# Averaging of random delay variation along a logic path

A path of $n$ identical logic stages has a smaller relative delay spread than one stage, because slow and fast stages partly compensate. Variation that the stages share does not compensate. If one stage has relative spread $s$, and any two stages have correlation $\rho$, the relative spread of the path is

$$
r_n = s\sqrt{\rho+\frac{1-\rho}{n}} .
$$

For $\rho=0$ this is $s/\sqrt n$. For $0<\rho<1$ it decreases towards the floor $s\sqrt\rho$ and stays above it at every finite $n$.

## The path and the conventions

Take a pipeline path in which a signal leaves one register, passes $n=8$ logic stages in series and arrives at the next register. Let $d_i$ be the delay of stage $i$ on a chip drawn at random from the production population. Supply voltage, temperature and switching pattern are held fixed. The path delay is

$$
D=\sum_{i=1}^{n} d_i .
$$

Register delay and setup time are not part of $D$. Expectations $E$, variances and covariances refer to the population of chips. The stages are identical in the statistical sense:

- each stage has mean delay $\tau>0$ and standard deviation $\sigma>0$;
- each pair of different stages has covariance $\rho\sigma^2$.

The relative spread of a stage is $s=\sigma/\tau$. The relative spread of the path is its standard deviation divided by its mean:

$$
r_n=\frac{\sqrt{\mathrm{Var}(D)}}{E(D)},\qquad E(D)=n\tau .
$$

The mean of the sum is $n\tau$ whether or not the stages are correlated. Correlation enters through the variance, and the two derivations obtain that variance in different ways. The first counts pairs of stages. The second sorts the chips by what their stages have in common.

## Route 1: counting pairs

Describe each stage by its relative deviation from the mean,

$$
x_i=\frac{d_i-\tau}{\tau}.
$$

The conventions above then read

$$
E(x_i)=0,\qquad E(x_i^2)=s^2,\qquad E(x_ix_j)=\rho s^2\quad(i\neq j).
$$

The relative deviation of the whole path is the arithmetic mean of the stage deviations:

$$
X=\frac{D-n\tau}{n\tau}=\frac1n\sum_{i=1}^{n}x_i .
$$

Its expectation is zero, so its variance is $E(X^2)$, and this equals $r_n^2$. Writing the square as a double sum gives

$$
r_n^2=\frac1{n^2}\sum_{i=1}^{n}\sum_{j=1}^{n}E(x_ix_j).
$$

The double sum has $n^2$ terms of two kinds:

- The $n$ terms with $i=j$ each contribute $s^2$.
- The $n(n-1)$ terms with $i\ne j$ each contribute $\rho s^2$.

For eight stages there are 8 terms of the first kind and 56 of the second. Adding both kinds,

$$
r_n^2=\frac{ns^2+n(n-1)\rho s^2}{n^2}
=s^2\left[\frac1n+\rho-\frac{\rho}{n}\right]
=s^2\left[\rho+\frac{1-\rho}{n}\right].
$$

The positive square root is the stated result.

The count also explains the floor. The diagonal terms grow in number as $n$, while the division is by $n^2$, so their contribution vanishes as $1/n$. The off-diagonal terms grow in number as $n(n-1)$, so their contribution tends to the constant $\rho s^2$.

A variance cannot be negative. For $n\ge2$ the expression therefore also limits the correlation that $n$ stages can have with one another:

$$
1+(n-1)\rho\ge0\quad\Longrightarrow\quad \rho\ge-\frac1{n-1}.
$$

At the lower limit the stage deviations cancel completely and $r_n=0$. A fixed negative $\rho$ violates the condition once $n$ is large enough, so the limit $n\to\infty$ at fixed $\rho$ requires $\rho\ge0$.

## Route 2: conditioning on the shared state

Now start from a mechanism instead of a given correlation. Let $G$ denote everything that the stages of one chip have in common, for example a chip-wide shift of gate length. Among chips with the same $G$, let each stage have conditional mean $m(G)$ and conditional variance $v(G)$, and let different stages be uncorrelated.

**Within a group of equal $G$.** Means add, and variances of uncorrelated quantities add:

$$
E(D|G)=n\,m(G),\qquad \mathrm{Var}(D|G)=n\,v(G).
$$

**Across the groups.** The conditional second moment is $E(D^2|G)=\mathrm{Var}(D|G)+[E(D|G)]^2$. Averaging it over $G$ and subtracting $[E(D)]^2$ gives the law of total variance,

$$
\mathrm{Var}(D)=E[\mathrm{Var}(D|G)]+\mathrm{Var}[E(D|G)].
$$

Define the local variance $V=E[v(G)]$ and the shared variance $M=\mathrm{Var}[m(G)]$. Then

$$
\mathrm{Var}(D)=nV+n^2M .
$$

The factor $n^2$ appears because a shared shift moves all $n$ stages in the same direction. Division by $(n\tau)^2$ yields

$$
r_n^2=\frac{M}{\tau^2}+\frac{V}{n\tau^2}.
$$

**Translation into $s$ and $\rho$.** For $n=1$ the variance formula gives $\sigma^2=V+M$. For two different stages, the conditional covariance is zero, so

$$
E(d_id_j)=E[E(d_i|G)\,E(d_j|G)]=E[m(G)^2].
$$

Subtracting $\tau^2=\{E[m(G)]\}^2$ leaves the covariance $M$. Hence

$$
M=\rho\sigma^2,\qquad V=(1-\rho)\sigma^2 .
$$

Insertion, with $s=\sigma/\tau$, gives

$$
r_n^2=s^2\left[\rho+\frac{1-\rho}{n}\right],
$$

which is the same result. In this route $\rho$ is the fraction of the stage variance that is shared, and the floor $s\sqrt\rho=\sqrt M/\tau$ is the relative spread of the chip-wide mean.

### A case that can be summed directly

Consider a model in which each stage is either fast or slow. The assumed fast delay is 10 ps, and a slow stage takes an assumed 2 ps longer. Half of the chips are of kind A, where a stage is slow with assumed probability 0.2. The other half are of kind B, with assumed probability 0.6. On a given chip the stages are independent.

The number $K$ of slow stages among eight has the distribution

$$
P(K=k)=\frac12\binom8k\left[p_A^k(1-p_A)^{8-k}+p_B^k(1-p_B)^{8-k}\right].
$$

Summing over all nine values of $k$ gives a relative path spread of 4.72 %.

For the formula, set $\bar p=(p_A+p_B)/2$. A stage chosen without knowledge of the chip's kind is slow with probability $\bar p$. In units of the squared delay step, its variance is $\bar p(1-\bar p)$, and the shared part is $(p_A-p_B)^2/4$. Thus

$$
\rho=\frac{(p_A-p_B)^2}{4\bar p(1-\bar p)},
$$

which is 0.167 here. The stage spread is 9.07 %, and the formula returns 4.72 % for the path. The agreement involves no Gaussian distribution, and the local variance differs between the two kinds of chip.

## What each route assumes

Both routes assume that stage delays add, that all stages have the same positive mean, and that the variances are finite. Neither needs a particular shape of distribution. They differ in the following points.

| | Route 1: pairs | Route 2: shared state |
|---|---|---|
| Starting information | equal variances and equal pair covariances | equal conditional means and variances |
| Dependence between stages | given as $\rho$ | uncorrelated once $G$ is fixed |
| Correlation covered | $-1/(n-1)\le\rho\le1$ for $n\ge2$ | $0\le\rho\le1$ |
| Origin of the floor | number of off-diagonal pairs | variance of the chip-wide mean |

Route 2 excludes negative correlation because $M$ is a variance. Route 1 admits it, but does not say what causes the correlation.

Route 1 can also be relaxed. If the pairs have different correlations $\rho_{ij}$, the off-diagonal sum is $n(n-1)\bar\rho\,s^2$, where $\bar\rho$ is their average over all pairs. The formula for one path then holds with $\bar\rho$ in place of $\rho$. A floor at $s\sqrt{\bar\rho}$ follows if $\bar\rho$ stays constant as stages are added. Exercise 3 shows a case in which it does not.

## How the spread approaches the floor

The squared spread separates into a constant and a part that averages out:

$$
r_n^2-\rho s^2=\frac{(1-\rho)s^2}{n}.
$$

It is this excess of the variance that falls as $1/n$. The spread itself falls more slowly than $1/\sqrt n$ for every $\rho>0$. To see this, treat $n$ as continuous and form the logarithmic slope:

$$
\frac{d\ln r_n}{d\ln n}=-\frac12\,\frac{1-\rho}{1-\rho+n\rho}.
$$

The slope is $-1/2$ for $\rho=0$, and its magnitude is smaller for $0<\rho<1$. The shared and local parts of the variance are equal at

$$
n_c=\frac{1-\rho}{\rho},
$$

where the slope is $-1/4$ and the spread is $s\sqrt{2\rho}$. Beyond $n_c$ the shared part is the larger one.

## Numbers for the eight-stage path

Use a model path with an assumed mean stage delay of 12 ps, an assumed stage spread $s$ of 6 % and an assumed correlation $\rho$ of 0.25. The results below are those of this model.

| Stages $n$ | $r_n$ with correlation (%) | $r_n$ for $\rho=0$ (%) |
|---|---|---|
| 1 | 6 | 6 |
| 2 | 4.74 | 4.24 |
| 4 | 3.97 | 3 |
| 8 | 3.52 | 2.12 |
| 16 | 3.27 | 1.50 |
| no limit | 3 | 0 |

The crossover lies at $n_c$ = 3, so the eight-stage path is already beyond it. Its logarithmic slope is −0.136.

The approach to the floor is plotted for the model path, with $s$ = 6 % and $\rho$ = 0.25 held fixed and $n$ treated as continuous; the curve for $\rho=0$ has the same stage spread. Both curves start at the spread of a single stage, but with correlation the spread levels off towards 3 %, while without it the spread keeps falling towards zero. At $n_c$ the correlated path still has a spread of 4.24 %.

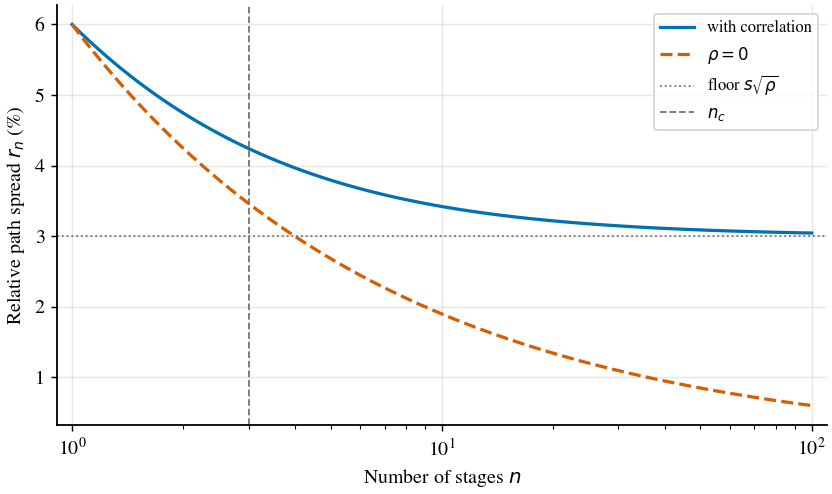

In absolute terms the mean path delay is 96 ps and its standard deviation is 3.38 ps. The shared part alone, $n\sigma\sqrt\rho$, is 2.88 ps. The local part alone, $\sigma\sqrt{n(1-\rho)}$, is 1.76 ps. The two combine as the root of the sum of their squares.

A falling relative spread does not mean a falling absolute spread. The standard deviation of $D$ is $\sigma\sqrt{n(1-\rho)+n^2\rho}$, which increases with $n$ for $0\le\rho\le1$.

## From spread to timing failures

A failure probability needs more than a variance. Add the premise that the shared and local deviations are Gaussian:

$$
X=s\sqrt\rho\,z+s\sqrt{\frac{1-\rho}{n}}\,y,
$$

with independent standard normal variables $z$ and $y$. Then $X$ is Gaussian with standard deviation $r_n$. Let the time available for the path be $n\tau(1+g)$, where $g>0$ is the relative margin. The path fails when $X>g$, with probability

$$
P=\frac12\,\mathrm{erfc}\!\left(\frac{g}{\sqrt2\,r_n}\right).
$$

For a margin of 10 %, the model path has $P$ = 0.00224. Setting $\rho=0$ at the same stage spread would give 1.21 × 10⁻⁶, which is too low by a factor of 1800. The correlation changes the spread by a factor of 1.66, but the tail probability responds far more strongly.

The same $P$ follows from sorting the chips by $z$. At fixed $z$ the local part must supply the remaining margin, so

$$
P=\int_{-\infty}^{\infty}\frac{e^{-z^2/2}}{\sqrt{2\pi}}\;
\frac12\,\mathrm{erfc}\!\left(\frac{g-s\sqrt\rho\,z}{s\sqrt{2(1-\rho)/n}}\right)dz .
$$

Because $P$ rises with $r_n$, the floor in the spread is also a floor in the failure probability. At the same relative margin, no number of stages brings $P$ down to 4.29 × 10⁻⁴, the value that belongs to $s\sqrt\rho$. A lower value requires a larger $g$ or a smaller shared spread.

## Exercises

**1. Correlation from two spreads.** Made-up readings give a stage spread of 5 % and an eight-stage path spread of 3 %. Treat them as population values and find $\rho$.

*Solution.* Solving the result for the correlation gives

$$
\rho=\frac{n r_n^2/s^2-1}{n-1},
$$

and the readings yield $\rho$ = 0.269.

**2. Stages needed for a target.** In the model path, how many stages bring the relative spread down to 3.3 %?

*Solution.* The target $r_t$ lies above the floor, so it can be reached. The condition $r_n\le r_t$ becomes

$$
n\ge\frac{1-\rho}{(r_t/s)^2-\rho}.
$$

The right-hand side is 14.3, so 15 stages are needed. The absolute spread of that longer path is 5.92 ps, which is larger than for eight stages.

**3. Correlation between neighbours.** Let adjacent stages have correlation $q$, with $0<q\le1/2$, and let all other pairs be uncorrelated. Is there a floor?

*Solution.* Of the $n(n-1)$ ordered pairs, $2(n-1)$ are adjacent, so $\bar\rho=2q/n$. Route 1 gives

$$
r_n^2=\frac{s^2}{n}\left[1+\frac{2q(n-1)}{n}\right].
$$

This tends to zero, so there is no floor. For large $n$ the spread approaches $s\sqrt{(1+2q)/n}$. Short-range correlation raises the prefactor and leaves the $1/\sqrt n$ law in place.

**4. A slow chip.** Under the Gaussian premise, what is the failure probability of the model path on chips with $z=2$, at the margin used above?

*Solution.* The shared deviation uses up $2s\sqrt\rho$, which is 6 %, of the margin. The local standard deviation is $s\sqrt{(1-\rho)/n}$, or 1.84 %. The conditional probability is therefore 0.0147, which exceeds the population average $P$.